Does the DFT+U+J splitting U − 2J apply to Mn²⁺ in MnO?

I am using the on-site correction

E = Σₛ [ ½(U − J) Tr nˢ(1 − nˢ) + ½J Tr nˢn⁻ˢ ].   (1)

For a non-magnetic shell it is said to separate filled from empty levels by U − 2J, and to cost J per doubly occupied orbital at integer occupation. MnO has no net moment: it is an antiferromagnet below its Néel temperature of 118 K (compiled value, Fischer 2009) and a paramagnet at room temperature. Does that count as non-magnetic? If not, where does the assumption enter, what is the first correction, and how large is it for high-spin Mn²⁺?

Answer

It does not count. "Non-magnetic" here means n↑ = n↓ on each atom. Dropping that condition adds between 0 and 2J to the splitting at integer occupation. High-spin d⁵ takes the upper value, so its splitting is U.

Conventions

Spins are collinear, with s = +1 for ↑ and s = −1 for ↓. The Hermitian matrix nˢ is the occupation matrix of five fixed orthonormal d orbitals on one site, and its eigenvalues lie between 0 and 1. U and J are constants with U > 2J > 0, and (1) is the whole term added to the underlying density functional.

The potential Vˢ is defined by δE = Σₛ Tr(Vˢ δnˢ). The splitting Δ is the diagonal element of this potential in an empty spin orbital minus that in a filled one. By first-order perturbation theory, Δ is the correction to the gap between two states that lie wholly in the shell.

Where the assumption enters

Varying the first term of (1) gives ½(U − J)(1 − 2nˢ). The second term occurs twice in the spin sum and equals J Tr n↑n↓. Hence

Vˢ = (U − J)(½ − nˢ) + J n⁻ˢ.   (2)

No relation between the two spins has been used so far. The assumption enters at the next step, where n⁻ˢ is replaced by nˢ:

Vˢ = (U − 2J)(½ − nˢ) + ½J.   (3)

A filled level then sits at −½(U − 3J) and an empty one at ½(U − J), so Δ = U − 2J. The first term of (2) alone would give U − J. The further −J arises because the filled level has a partner of opposite spin, which raises it by J, while the empty level has none.

Dropping the assumption

Define the spin matrix m = n↑ − n↓ and the electron count N = Tr(n↑ + n↓). Expanding Tr m² gives

Tr n↑n↓ = ½ Σₛ Tr (nˢ)² − ½ Tr m².

Inserting this in (1), and n⁻ˢ = nˢ − s m in (2), yields

E = ½(U − 2J) Σₛ Tr nˢ(1 − nˢ) + ½JN − ½J Tr m²,   (4)

Vˢ = (U − 2J)(½ − nˢ) + ½J − sJm.   (5)

The last term in each line is the correction: quadratic in m for the energy, linear in m for the potential. No higher orders follow, because (4) and (5) are identities. They hold whether or not n↑ and n↓ commute.

Label the filled spin orbital 1 and the empty one 2. For each, let f be its occupation and p the diagonal element of s m, that is, its occupation minus that of its opposite-spin partner. Subtracting the two diagonal elements of (5) gives

Δ = (U − 2J)(f₁ − f₂) + J(p₁ − p₂).   (6)

For f₁ = 1 and f₂ = 0, the bounds on the occupations give 0 ≤ p₁ ≤ 1 and −1 ≤ p₂ ≤ 0. The correction J(p₁ − p₂) therefore lies between 0 and 2J. If both matrices are diagonal with entries 0 or 1, there are three cases:

• The filled level belongs to a doubly occupied orbital and the empty level to a vacant one: Δ = U − 2J.
• One of the two levels belongs to a singly occupied orbital: Δ = U − J.
• Both belong to singly occupied orbitals: Δ = U.

For these integer occupations the first term of (4) vanishes and Tr m² is the number S of singly occupied orbitals. Thus E = ½J(N − S). The rule "J per doubly occupied orbital" survives in a magnetic shell, whereas its non-magnetic form ½JN does not.

Size for ionic Mn²⁺

High-spin d⁵ has n↑ = 1 and n↓ = 0, so m is the unit matrix, p₁ = 1 and p₂ = −1. The correction lowers every filled level by J and raises every empty one by J:

V↑ = −½(U − J),   V↓ = ½(U + J),   Δ = U.

Take the assumed model parameters U = 5 eV and J = 0.8 eV; the energies below belong to this model. The non-magnetic formula gives 3.4 eV. The correction is 2J = 1.6 eV, or 47% of that value. In the energy, the correction −5J/2 = −2.0 eV cancels ½JN and leaves E = 0, as it must for a shell without pairs.

Why zero net moment does not help

Represent either magnetic phase by static collinear moments, with m on half of the sites and −m on the others, arranged regularly or at random. Reversing a moment exchanges the spin labels on that site. Both s and m change sign for each level, so p₁, p₂ and Tr m² are unchanged. Every site has the same Δ and the same E.

Averaging the matrices over sites before inserting them in (1) describes a different state, with n↑ = n↓ = ½. That state has Vˢ = ½J for all ten spin orbitals, no splitting, and E = 5U/4.

Size with Mn–O covalency

The correction depends on the local polarisation, which mixing with oxygen reduces. Model an octahedral site by coupling each d orbital to its own ligand orbital at energy zero. The hopping h equals h₁ for the two eg orbitals and h₂ for the three t₂g orbitals. Hold the levels of the underlying functional fixed.

In the high-spin state each d–ligand pair holds two ↑ electrons and one ↓ electron. Both ↑ states are filled, so n↑ = 1 whatever the mixing. The ↓ electron occupies the bonding state, whose d weight w is the corresponding entry of n↓.

From (2), V↓ = ½(U + J) − (U − J)w. Let D be the height of the ↓ d level above the ligand level at w = 0, including V↓. The two-level Hamiltonian then has diagonal elements 0 and d = D − (U − J)w and off-diagonal element h. Its lower eigenvector gives the self-consistency condition

w = ½ [ 1 − d/√(d² + 4h²) ],   (7)

so that w = h²/D² to leading order in h.

Choose eg↑ as level 1 and the nominally empty t₂g↓ as level 2, with w₁ and w₂ the solutions of (7) for h₁ and h₂. Then f₁ = 1, f₂ = w₂, p₁ = 1 − w₁ and p₂ = −(1 − w₂), and (6) becomes

Δ = (U − 2J)(1 − w₂) + J(2 − w₁ − w₂).   (8)

To second order in the hoppings, the correction is 2J − J(h₁² + h₂²)/D².

Assume D = 6 eV, h₁ = 1.5 eV and h₂ = 0.75 eV. Since D > U − J, d is positive and any solution has w < ½. On that interval the right side of (7) has a slope below 1 for these values, so the solution is unique. The filled levels lie below the empty ones even if the underlying functional adds no exchange splitting, so the high-spin filling is consistent.

Solving (7) gives w₁ = 0.0565 and w₂ = 0.0152, and a local spin polarisation Tr m = 4.84. The energy correction −½J Tr m² is −1.88 eV. In (8), the non-magnetic term is 3.35 eV and the correction is 1.54 eV, for a total of Δ = 4.89 eV. In this model of Mn²⁺ in MnO, the correction keeps 96% of its ionic value 2J and raises the splitting by 46% over the non-magnetic formula.

The splitting Δ from (8) and its non-magnetic term are plotted against h₁, with h₂ = h₁/2 and with U = 5 eV, J = 0.8 eV and D = 6 eV held fixed. As the mixing with oxygen grows, the two curves fall slowly from their ionic values U and U − 2J. The distance between them is the correction, which stays near 2J over the whole range.

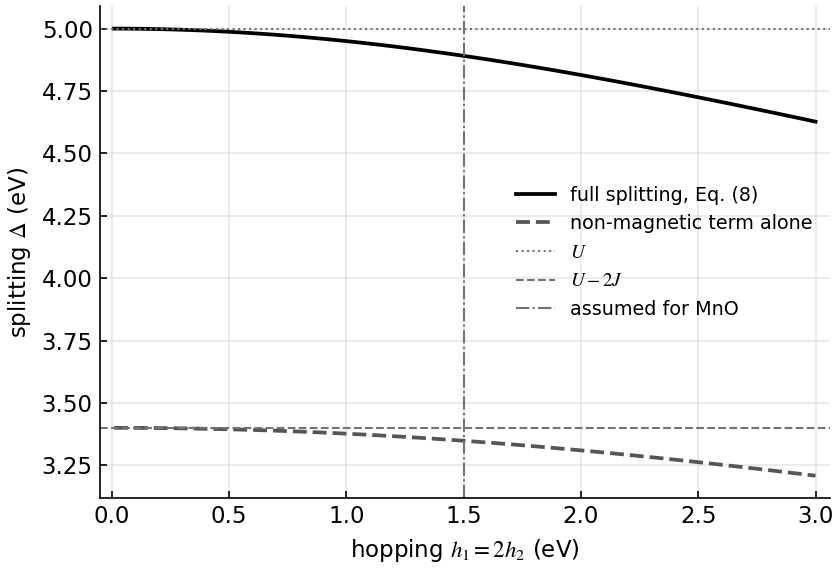

